# Bubbler dosing: limits and scaling of the temperature and pressure errors

## Premises and groups

I want to know how far a bath error or a head-pressure error moves the dose from a liquid dopant source, and where the answer changes character. Carrier gas enters at molar flow $n_c$ and leaves saturated with vapour; the vapour leaves at molar flow $n$. I write $P$ for the total pressure in the headspace, $T$ for the liquid temperature, $p_v(T)$ for the vapour pressure and $L$ for the molar heat of vaporisation.

My premises are steady flow, ideal gases, a carrier that does not dissolve, a liquid of zero molar volume, and $p_v<P$. Zero liquid volume makes $p_v$ independent of $P$.

The seven quantities $n, n_c, P, p_v, T, L, R$ carry four independent dimensions: those of a molar flow, a pressure, a temperature and a molar energy. Three groups remain besides numerical factors:

$$y=\frac{n}{n_c},\qquad x=\frac{p_v}{P},\qquad \lambda=\frac{L}{RT}.$$

Dimensional analysis gives $y=\Phi(x,\lambda)$. The mole balance fixes $\Phi$: in the outgoing gas the molar flows stand in the ratio of the partial pressures, so

$$y=\frac{p_v}{P-p_v}=\frac{x}{1-x}.$$

The group $\lambda$ has dropped out of the dose. It returns when I differentiate with respect to temperature.

## The two sensitivities

With an ideal vapour and zero liquid volume, the Clapeyron equation becomes $d\ln p_v/dT=L/(RT^2)$. From $\ln n=\ln n_c+\ln p_v-\ln(P-p_v)$, at fixed $n_c$ and $P$,

$$f\equiv\left(\frac{\partial\ln n}{\partial T}\right)_{P}=\frac{L}{RT^2}\left(1+\frac{p_v}{P-p_v}\right)=\frac{L}{RT^2}\,\frac{P}{P-p_v}.$$

At fixed $n_c$ and $T$,

$$\left(\frac{\partial\ln n}{\partial\ln P}\right)_{T}=-\frac{P}{P-p_v}.$$

In the groups these read $Tf=\lambda(1+y)$ and $-(1+y)$. The amplification factor $1+y=1/(1-x)$ is common to both, so it cancels from their ratio. A bath drift $dT$ is therefore compensated by a relative pressure change

$$\frac{dP}{P}=\frac{L}{RT^2}\,dT,$$

whatever the value of $x$. This is the condition that $p_v/P$ stays constant.

The carrier flow enters as $n\propto n_c$. Its logarithmic sensitivity is 1 at small and large flow alike, with no correction as long as the saturation premise is kept.

## Small and large pressure

For $P\gg p_v$ I expand in $x$:

$$\frac{1}{1-x}=1+x+\frac{x^2}{1-x}.$$

The leading law is $n=n_cp_v/P$, with sensitivities $L/(RT^2)$ and $-1$. Each grows in magnitude by the relative correction $x$ at next order. Measured against the full value, the leading law falls short by the fraction $x$, because the ratio of the two is $1-x$.

At the other end I put $\Delta=P-p_v$ and find

$$\frac{P}{P-p_v}=1+\frac{p_v}{\Delta}.$$

As $\Delta\to0$ the second term dominates and both sensitivities diverge as $1/\Delta$; the leading correction is the 1. The two terms are equal at $P=2p_v$, where $y=1$ and the pressure sensitivity is $-2$.

## Approach to boiling by heating

Now I hold $P$ fixed and raise $T$. I add the premise that $L$ is constant over the range and define the boiling temperature $T_b$ by $p_v(T_b)=P$. Integrating the Clapeyron equation gives

$$x=e^{-u},\qquad u=\frac{L}{R}\left(\frac1T-\frac1{T_b}\right)=\frac{L\tau}{RTT_b},\qquad \tau=T_b-T,$$

and hence $y=1/(e^u-1)$. For small $u$,

$$\frac{1}{1-e^{-u}}=\frac1u+\frac12+O(u).$$

I multiply by $L/(RT^2)$ and use $L/(RT^2u)=T_b/(T\tau)=1/\tau+1/T$. As $\tau\to0$,

$$f=\frac1\tau+\frac1{T_b}+\frac{L}{2RT_b^2}+O(\tau).$$

The heat of vaporisation has left the leading term: close to boiling, the distance $\tau$ alone sets the temperature sensitivity. The pressure sensitivity keeps $L$ at leading order:

$$\left(\frac{\partial\ln n}{\partial\ln P}\right)_T=-\left[\frac{RT_b^2}{L\tau}+\frac12-\frac{RT_b}{L}+O(\tau)\right].$$

## Small and large heat of vaporisation

The role of $L$ depends on what I hold fixed. At fixed $T$, $P$ and $p_v(T)$, $f$ is proportional to $L$ and the pressure sensitivity does not contain it. At fixed $T$ and $T_b$, changing $L$ also changes $p_v(T)$, and there are two regimes:

$$f=\frac{T_b}{T\tau}\left[1+\frac u2+O(u^2)\right]\quad(u\ll1),$$

$$f=\frac{L}{RT^2}\left[1+e^{-u}+O(e^{-2u})\right]\quad(u\gg1).$$

The leading terms meet at $u=1$, that is at $L=RTT_b/\tau$, where $P=e\,p_v$. At the meeting point the full $f$ exceeds either one by the factor $1/(1-e^{-1})=$ 1.582.

## A least sensitive temperature

Far below boiling, $f$ follows $L/(RT^2)$ and falls on heating. Near boiling it rises as $1/\tau$. So there is a minimum between, and I can locate it. Since $dy/dT=yf$,

$$\frac{df}{dT}=\frac fT\,(\lambda y-2).$$

The minimum sits at $\lambda y=2$, or

$$\frac{n}{n_c}=\frac{2RT}{L}.$$

To check that there is one such point, I take the slope

$$\frac{d\ln(\lambda y)}{d\ln T}=\frac{\lambda}{1-e^{-u}}-1.$$

With $\lambda_b=L/(RT_b)$ I have $1-e^{-u}<u=\lambda-\lambda_b<\lambda$, so the slope is positive. The product $\lambda y$ climbs from 0 at $T\to0$ to infinity at $T\to T_b$ and crosses 2 once.

Marking values at the minimum with a star, $f_*=L/(RT_*^2)+2/T_*$. Putting $y_*=2/\lambda_*$ into $y=1/(e^u-1)$ gives

$$\lambda_b=\lambda_*-\ln\left(1+\frac{\lambda_*}{2}\right),\qquad \frac{T_*}{T_b}=\frac{\lambda_b}{\lambda_*}.$$

The reduced position depends on $\lambda_b$ alone. Its limits are

- for $\lambda_b\gg1$: $\lambda_*=\lambda_b+\ln(\lambda_b/2)+o(1)$, so $T_*/T_b\to1$;
- for $\lambda_b\ll1$: $T_*/T_b=\frac12+\frac{\lambda_b}{4}+O(\lambda_b^2)$.

## Finite errors

For a bath error $\delta$, the derivative of $f$ supplies the next term:

$$\ln\frac{n(T+\delta)}{n(T)}=f\delta\left[1+\frac{(\lambda y-2)\,\delta}{2T}+O(\delta^2)\right].$$

The quadratic correction changes sign at $T_*$. Near boiling $y\to1/u$, and with $\delta/\tau$ held fixed as $\tau\to0$,

$$\frac{n(T+\delta)}{n(T)}\to\frac{1}{1-\delta/\tau}.$$

The linear estimate thus needs $|\delta|\ll\tau$; at $\delta=\tau$ the liquid boils and the dose formula diverges.

A pressure error $\delta P$ can be followed without expansion:

$$\frac{n(P+\delta P)}{n(P)}=\frac{1}{1+\delta P/(P-p_v)}.$$

Here the linear regime is $|\delta P|\ll P-p_v$.

## Numbers for the furnace source

The setting is a POCl$_3$ bubbler at 20 °C and 1 atm, with the liquid held within ±0.1 K of its set point. I use a model liquid in its place, with an assumed vapour pressure of 4 kPa at the set point and an assumed constant heat of vaporisation of 35 kJ/mol. The numbers below belong to this model, not to POCl$_3$ itself.

| Quantity at the set point | Value |
|---|---|
| $x=p_v/P$ | 0.0395 |
| $y=n/n_c$ | 0.0411 |
| $\lambda=L/(RT)$ | 14.36 |
| $L/(RT^2)$ | 4.90 % per K |
| $f$ | 5.10 % per K |
| $\partial\ln n/\partial\ln P$ | −1.041 |

The bath tolerance gives a linear dose error of ±0.510 %. Evaluating the dose formula at the two ends of the band gives 0.5112 % and −0.5088 %. The quadratic term in the logarithm, for the upward error, is −0.024 % of the linear one.

A head-pressure change of 496 Pa does as much to the dose, at first order, as the full bath error of 0.1 K. If both rise together by these amounts, their first-order effects cancel.

The crossovers at the same head pressure lie as follows.

| Condition | Meaning | Temperature |
|---|---|---|
| $\lambda y=2$ | least bath sensitivity | 320.1 K |
| $u=1$ | low- and high-$u$ laws meet | 347.1 K |
| $y=1$ | amplification factor is 2 | 356.1 K |
| $u=0$ | boiling | 378.3 K |

The set point, at 293.15 K, is below all four. Moving the bath up to $T_*$ would lower $f$ by 7.2 %, to 4.73 % per K. The same move multiplies the dose at fixed carrier flow by 3.70 and raises the magnitude of the pressure sensitivity from 1.041 to 1.152. The minimum therefore favours the bath error at the expense of the pressure error.

On heating, the full $f$ first falls close to $L/(RT^2)$, passes through a shallow minimum at $T_*$ and then climbs steeply towards boiling. The two leading laws cross at 347.1 K, where the full $f$ lies well above both. The curves show $f$ and these laws against the liquid temperature for the model liquid, with the head pressure held at 1 atm and $L$ at 35 kJ/mol.

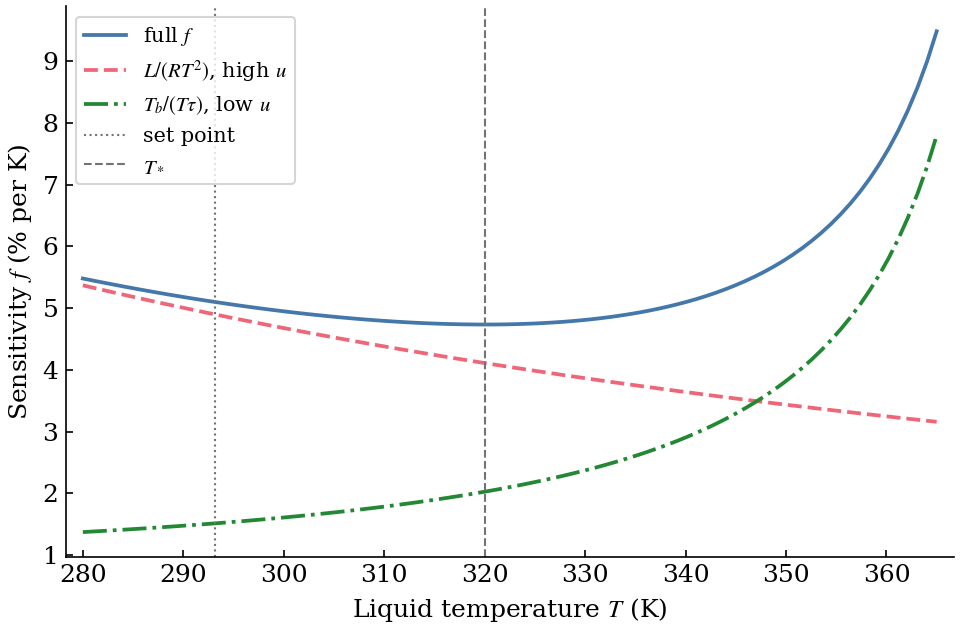

If I instead lower the head pressure at the set-point temperature, the amplification factor reaches 2 at 8.0 kPa.

Finally I place the model liquid 1 K below boiling. There $f$ is 101.8 % per K, and the same bath band changes the dose by 11.3 % at its upper end and −9.25 % at its lower end. The unequal magnitudes show the curvature of $1/(1-\delta/\tau)$.